Two thick glass blocks of index $n=2$, one hot and one cold, face each other across a vacuum gap $d$. Absorption is so weak that it matters only deep inside the blocks. At a fixed frequency, each wavevector $k$ along the surface, with each polarization, is one channel for heat. Its calculated transmissivity $\mathcal T$ lies between 0 (closed) and 1 (fully open). Here $k_0=2\pi/\lambda$, with $\lambda$ the vacuum wavelength, and Planck's total counts all channels with $k<k_0$ as fully open.

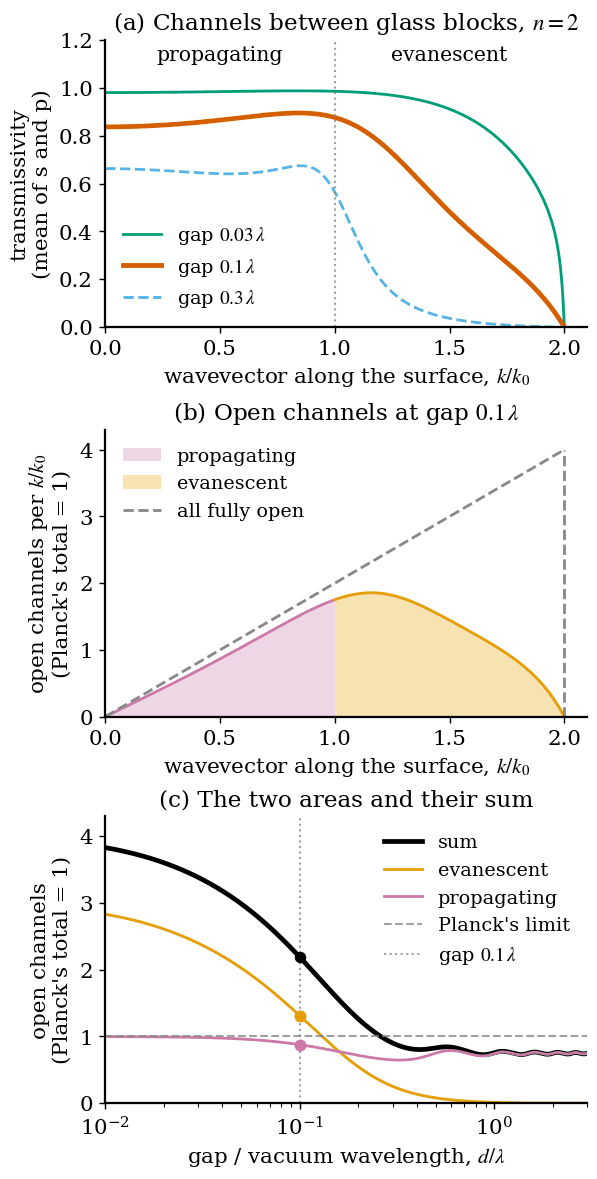

1. On the thick curve in panel (a), read the mean transmissivity at $k/k_0=0.5$ and at $1.5$.
2. Predict from these readings the ratio of the curve's heights in panel (b) at the same two wavevectors. Check it there.
3. Use the dashed outline in (b) and the dots in (c) to find the average transmissivity of the propagating and of the evanescent channels at this gap. Which group carries more heat?
4. In (c), go to the gap at which the blocks exchange exactly Planck's total. How open is the average evanescent channel there?

**Solution**

**1. Openness.** The readings are about 0.87 at $k/k_0=0.5$ and 0.48 at $1.5$. The evanescent channel is little more than half as open.

**2. Number.** Channels are spread evenly over the $k$ plane, so a ring of radius $k$ and fixed width holds a number proportional to $k$. Divided by the area of the disc $k<k_0$, this gives the weight $2k/k_0$, the sloping dashed line. The predicted ratio is
$$\frac{1.5\times0.48}{0.5\times0.87}\approx1.7 .$$
Panel (b) shows heights of about 1.45 and 0.87, again a ratio of 1.7. The less open channel belongs to the ring that carries more.

**3. Openness times number.** Under the dashed line, the area is $1$ up to $k_0$ and $2^2-1=3$ from $k_0$ to $2k_0$. The pink and orange dots in (c) give the areas actually filled, about 0.88 and 1.3. The averages are therefore
$$\bar{\mathcal T}_{\rm prop}\approx\frac{0.88}{1}=0.88,\qquad \bar{\mathcal T}_{\rm evan}\approx\frac{1.3}{3}\approx0.43 .$$
Evanescent channels are half as open but three times as numerous, so they carry about $1.3/2.18\approx60\,\%$ of the heat at this frequency.

**4. The threshold.** Follow the black curve down to the horizontal dashed line, then drop vertically to the pink curve. It stands near 0.67, because reflection at the glass surfaces holds back a third of the propagating contribution. The evanescent channels must supply the missing 0.33, so
$$\bar{\mathcal T}_{\rm evan}\approx\frac{0.33}{3}=0.11 .$$
An average opening of about one ninth is enough to make up the whole reflection loss. At smaller gaps the exchange exceeds Planck's total, though no channel is ever more than fully open. The ceiling is the full dashed area, $1+3=n^2$.